# Damon–Eshbach surface spin waves in an in-plane magnetised film

A film of thickness $d$ is magnetised in its plane, and a spin wave runs in the plane at right angles to the magnetisation. With dipolar coupling alone, its angular frequency $\omega$ and wave number $k$ obey

$$\omega^2=\omega_H(\omega_H+\omega_M)+\frac{\omega_M^2}{4}\left(1-e^{-2|k|d}\right),\qquad \omega_H=\gamma\mu_0H,\quad \omega_M=\gamma\mu_0M_s .$$

Here $H$ is the applied field, $M_s$ the saturation magnetisation and $\gamma>0$ the magnitude of the gyromagnetic ratio. The derivation below also gives the group delay and the film face on which the wave is concentrated.

## Premises and conventions

SI units are used. The film fills $-d/2<y<d/2$ and is unbounded along $x$ and $z$. The static field and magnetisation point along $+z$, with $H>0$. The wave varies as $e^{i(kx-\omega t)}$ with $\omega>0$ and $k\neq0$, so $k>0$ means propagation towards $+x$. Physical fields are real parts.

The premises are:

1. The film is uniformly saturated. Exchange, anisotropy and damping are left out.
2. The film is an insulator, and nonmagnetic insulating space extends without bound on both sides.
3. The displacement current is dropped from Ampère's law (magnetostatic approximation).
4. The oscillating parts $\mathbf m$ and $\mathbf h$ are small, and their products are dropped.

The static magnetisation is uniform and parallel to the faces, so it produces no magnetic charge. The static field inside the film therefore equals the applied field $H$.

## Response of the magnetisation

Without damping, the magnetisation obeys

$$\frac{d\mathbf M}{dt}=-\gamma\mu_0\,\mathbf M\times\mathbf H_{\rm tot}.$$

Insert $\mathbf M=M_s\hat{\mathbf z}+\mathbf m$ and $\mathbf H_{\rm tot}=H\hat{\mathbf z}+\mathbf h$. The product of the two static parts vanishes, and the product $\mathbf m\times\mathbf h$ is dropped by premise 4. The terms of first order are

$$\frac{d\mathbf m}{dt}=-\gamma\mu_0\left(M_s\hat{\mathbf z}\times\mathbf h+H\,\mathbf m\times\hat{\mathbf z}\right).$$

With $\hat{\mathbf z}\times\mathbf h=(-h_y,h_x,0)$ and $\mathbf m\times\hat{\mathbf z}=(m_y,-m_x,0)$, the components are

$$\dot m_x=\omega_Mh_y-\omega_Hm_y,\qquad \dot m_y=-\omega_Mh_x+\omega_Hm_x,\qquad \dot m_z=0 .$$

The last equation gives $m_z=0$ for an oscillating solution. In the other two, the time derivative becomes the factor $-i\omega$. Rearranged, they read

$$\begin{pmatrix}\omega_H & i\omega\\ -i\omega&\omega_H\end{pmatrix}\begin{pmatrix}m_x\\m_y\end{pmatrix}=\omega_M\begin{pmatrix}h_x\\h_y\end{pmatrix}.$$

The determinant of the matrix is $\omega_H^2-\omega^2$. For $\omega\neq\omega_H$ the matrix can be inverted:

$$m_x=\chi h_x-i\kappa h_y,\qquad m_y=i\kappa h_x+\chi h_y,$$

$$\chi=\frac{\omega_H\omega_M}{\omega_H^2-\omega^2},\qquad \kappa=\frac{\omega\,\omega_M}{\omega_H^2-\omega^2}.$$

The off-diagonal element $\kappa$ changes sign between the two equations. This antisymmetry will distinguish the two faces of the film.

## Magnetostatic potential

Premises 2 and 3 give $\nabla\times\mathbf h=0$ everywhere, so $\mathbf h=\nabla\psi$ with a scalar potential $\psi$. The wave does not vary along $z$, hence $h_z=0$. The flux density $\mathbf b=\mu_0(\mathbf h+\mathbf m)$ has no divergence.

Inside the film,

$$\nabla\cdot\mathbf m=\chi\left(\partial_x^2\psi+\partial_y^2\psi\right)-i\kappa\,\partial_x\partial_y\psi+i\kappa\,\partial_y\partial_x\psi=\chi\nabla^2\psi ,$$

because the mixed derivatives cancel. The condition $\nabla\cdot\mathbf b=0$ becomes

$$(1+\chi)\nabla^2\psi=0 .$$

The modes sought here have $1+\chi\neq0$, so that $\nabla^2\psi=0$ inside the film. The excluded case $1+\chi=0$ corresponds to $\omega^2=\omega_H(\omega_H+\omega_M)$. The frequency found below differs from this value and from $\omega_H$, so both exclusions are consistent with the result.

Outside the film $\mathbf m=0$, and $\nabla^2\psi=0$ holds there too. Write $\psi=\varphi(y)e^{i(kx-\omega t)}$, $K=|k|$ and $k=sK$ with $s=\pm1$. Laplace's equation becomes $\varphi''=K^2\varphi$. The solutions that stay bounded far from the film are

$$\varphi(y)=\begin{cases}C\,e^{-Ky}, & d/2<y\\ A\,e^{Ky}+B\,e^{-Ky}, & -d/2<y<d/2\\ D\,e^{Ky}, & y<-d/2 .\end{cases}$$

## Conditions at the two faces

The tangential field $h_x=ik\psi$ is continuous at each face. Since $k\neq0$, $\varphi$ is continuous as well. This fixes $C$ and $D$ once $A$ and $B$ are known.

The normal component $b_y$ is also continuous. Inside the film, leaving out the common factor $e^{i(kx-\omega t)}$,

$$\frac{b_y}{\mu_0}=h_y+m_y=(1+\chi)\varphi'+i\kappa(ik)\varphi=(1+\chi)\varphi'-\kappa k\varphi .$$

Outside, $b_y/\mu_0=\varphi'$, which equals $-K\varphi$ above the film and $+K\varphi$ below it. The two conditions are therefore

$$(1+\chi)\varphi'-\kappa k\varphi=-K\varphi\quad\text{at }y=+\tfrac d2,$$

$$(1+\chi)\varphi'-\kappa k\varphi=+K\varphi\quad\text{at }y=-\tfrac d2,$$

with $\varphi$ and $\varphi'$ taken from the inner solution. Insert $\varphi=Ae^{Ky}+Be^{-Ky}$, divide by $K$ and collect the terms in $A$ and $B$:

$$A\,e^{Kd/2}(2+\chi-s\kappa)-B\,e^{-Kd/2}(\chi+s\kappa)=0,$$

$$A\,e^{-Kd/2}(\chi-s\kappa)-B\,e^{Kd/2}(2+\chi+s\kappa)=0 .$$

## Dispersion relation

A solution other than $A=B=0$ exists if and only if the determinant of this pair vanishes. Because $s^2=1$, this means

$$(2+\chi)^2-\kappa^2=e^{-2Kd}\left(\chi^2-\kappa^2\right).$$

The sign $s$ has dropped out, so waves in the two directions have the same frequency. The definitions of $\chi$ and $\kappa$ give

$$\chi^2-\kappa^2=\frac{\omega_M^2(\omega_H^2-\omega^2)}{(\omega_H^2-\omega^2)^2}=\frac{\omega_M^2}{\omega_H^2-\omega^2}.$$

Expanding the left side as $4+4\chi+\chi^2-\kappa^2$ then gives

$$(2+\chi)^2-\kappa^2=\frac{4(\omega_H^2-\omega^2)+4\omega_H\omega_M+\omega_M^2}{\omega_H^2-\omega^2}.$$

Multiply the determinant condition by $\omega_H^2-\omega^2$:

$$4(\omega_H^2-\omega^2)+4\omega_H\omega_M+\omega_M^2=\omega_M^2e^{-2Kd}.$$

Solving for $\omega^2$ yields the Damon–Eshbach relation,

$$\boxed{\;\omega^2=\omega_H(\omega_H+\omega_M)+\frac{\omega_M^2}{4}\left(1-e^{-2|k|d}\right)\;}$$

For $|k|d>0$ the last term is positive. Hence $\omega^2>\omega_H(\omega_H+\omega_M)>\omega_H^2$, and neither excluded case occurs.

## Band limits and group delay

Define the two frequencies

$$\omega_0=\sqrt{\omega_H(\omega_H+\omega_M)},\qquad \omega_s=\omega_H+\frac{\omega_M}{2}.$$

Since $\omega_s^2=\omega_0^2+\omega_M^2/4$, the dispersion relation can be written as

$$\omega^2=\omega_s^2-\frac{\omega_M^2}{4}e^{-2|k|d}.$$

The frequency rises with $|k|d$ from $\omega_0$, the limit for $|k|d\to0$, towards $\omega_s$, the limit for $|k|d\to\infty$. The surface-wave band is $\omega_0<\omega<\omega_s$.

Take $k>0$ and differentiate the relation with respect to $k$. This gives $2\omega\,d\omega/dk=(\omega_M^2d/2)\,e^{-2kd}$, so the group velocity is

$$v_g=\frac{d\omega}{dk}=\frac{\omega_M^2d}{4\omega}e^{-2kd}=\frac{d\,(\omega_s^2-\omega^2)}{\omega}.$$

The second form follows on replacing the exponential by $4(\omega_s^2-\omega^2)/\omega_M^2$.

Over a path of length $L$, the spectral component at $\omega$ gains the phase $k(\omega)L$. For a signal whose band is narrow enough that this phase is linear in $\omega$, the envelope is delayed by $L\,dk/d\omega$. The group delay is therefore

$$\tau=\frac{L}{v_g}=\frac{L}{d}\,\frac{\omega}{\omega_s^2-\omega^2}.$$

Within the band the numerator grows with $\omega$ and the denominator shrinks, so $\tau$ increases with frequency. Its lower bound is the limit $k\to0$, where $\omega_s^2-\omega_0^2=\omega_M^2/4$ gives

$$\tau_0=\frac{4\omega_0L}{\omega_M^2d}.$$

## The face that carries the wave

Take $k>0$, so $s=+1$, and let $r=B/A$. Two combinations simplify the boundary conditions:

$$\chi+\kappa=\frac{\omega_M}{\omega_H-\omega},\qquad \chi-\kappa=\frac{\omega_M}{\omega_H+\omega}.$$

The condition at the upper face gives

$$r=e^{kd}\,\frac{2+\chi-\kappa}{\chi+\kappa}=-e^{kd}\,\frac{(\omega-\omega_H)(\omega_M+2\omega_H+2\omega)}{\omega_M(\omega+\omega_H)},$$

and the condition at the lower face gives

$$r=e^{-kd}\,\frac{\chi-\kappa}{2+\chi+\kappa}=-e^{-kd}\,\frac{\omega_M(\omega-\omega_H)}{(\omega+\omega_H)(\omega_M+2\omega_H-2\omega)}.$$

Both hold at the mode frequency. Their product no longer contains the exponential:

$$r^2=\frac{(\omega-\omega_H)^2(\omega_M+2\omega_H+2\omega)}{(\omega+\omega_H)^2(\omega_M+2\omega_H-2\omega)}.$$

The denominator is positive because $\omega<\omega_s$. Numerator minus denominator is

$$4\omega\left[\omega^2-\omega_H(\omega_H+\omega_M)\right]>0,$$

so $r^2>1$. The potentials at the two faces satisfy

$$\varphi(\tfrac d2)^2-\varphi(-\tfrac d2)^2=(A^2-B^2)\left(e^{kd}-e^{-kd}\right)<0,$$

where $A$ is chosen real, which makes $B=rA$ real too. For $k>0$ the potential is thus larger in magnitude at the lower face, $y=-d/2$.

For $k<0$, exchanging $A$ and $B$ maps the two boundary conditions onto those for $k>0$, with the faces interchanged. The wave then has its larger potential at the upper face. Both cases are contained in one rule: the favoured face has the outward normal $\hat{\mathbf n}$ for which

$$\hat{\mathbf k}=\hat{\mathbf M}\times\hat{\mathbf n}.$$

For $k>0$ this reads $\hat{\mathbf z}\times(-\hat{\mathbf y})=\hat{\mathbf x}$. Reversing the propagation direction moves the wave to the other face at unchanged frequency.

## Illustration: a lithium ferrite delay line

Consider a microwave delay line with a model lithium ferrite film. The film has an assumed saturation magnetisation of $\mu_0M_s=$ 0.35 T and an assumed $g$ factor of 2, with $\gamma=g\mu_B/\hbar$. The results are those of this model.

The film is 10 µm thick and the applied field is $\mu_0H=$ 0.1 T. The transducers are 5 mm apart and select a wavelength of 200 µm. They enter the model only through this choice and the path length.

**Input to the dispersion relation.** The two characteristic frequencies are $\omega_H/2\pi=$ 2.80 GHz and $\omega_M/2\pi=$ 9.80 GHz. The wavelength gives $k=2\pi/\lambda=$ 31.4 rad/mm and $kd=$ 0.314.

**Frequency.** The surface-wave band runs from $\omega_0/2\pi=$ 5.94 GHz to $\omega_s/2\pi=$ 7.70 GHz. At the selected wavelength the boxed relation gives

$\omega/2\pi=$ 6.82 GHz.

The frequency rises steeply from $\omega_0/2\pi$ at small $|k|d$ and flattens towards $\omega_s/2\pi$, with the selected wavelength on the steep part of the curve. Plotted is the boxed relation against $|k|d$, with $\mu_0H=$ 0.1 T and $\mu_0M_s=$ 0.35 T held fixed.

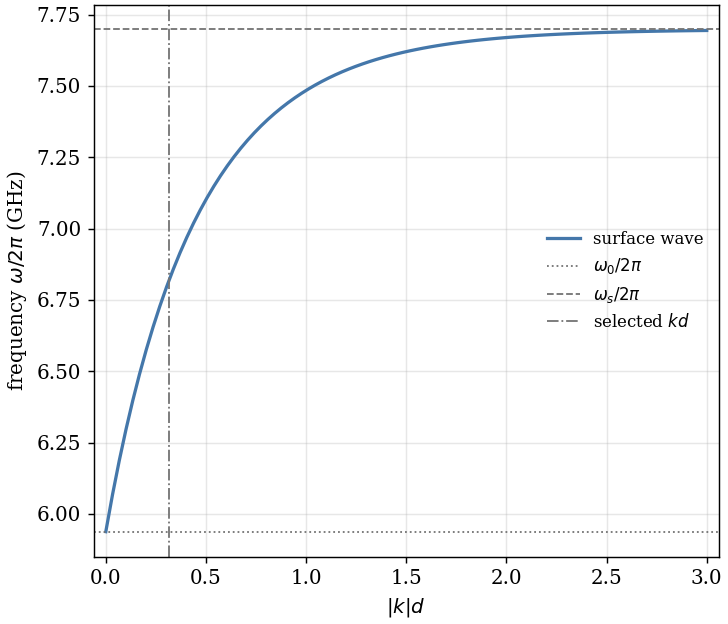

**Delay.** The group velocity is $v_g=$ 118 km/s, and the path between the transducers delays the signal by

$\tau=$ 42.4 ns.

The lower bound for this film, field and path is $\tau_0=$ 19.7 ns.

**Concentration on one face.** For $k>0$ the ratio of the potentials at the lower and upper faces is

$$\frac{\varphi(-d/2)}{\varphi(d/2)}=\frac{e^{-kd/2}+r\,e^{kd/2}}{e^{kd/2}+r\,e^{-kd/2}} .$$

With $r=$ −1.69 its value is 4.06. A wave sent in the opposite direction has the same frequency and delay, with the larger potential at the upper face.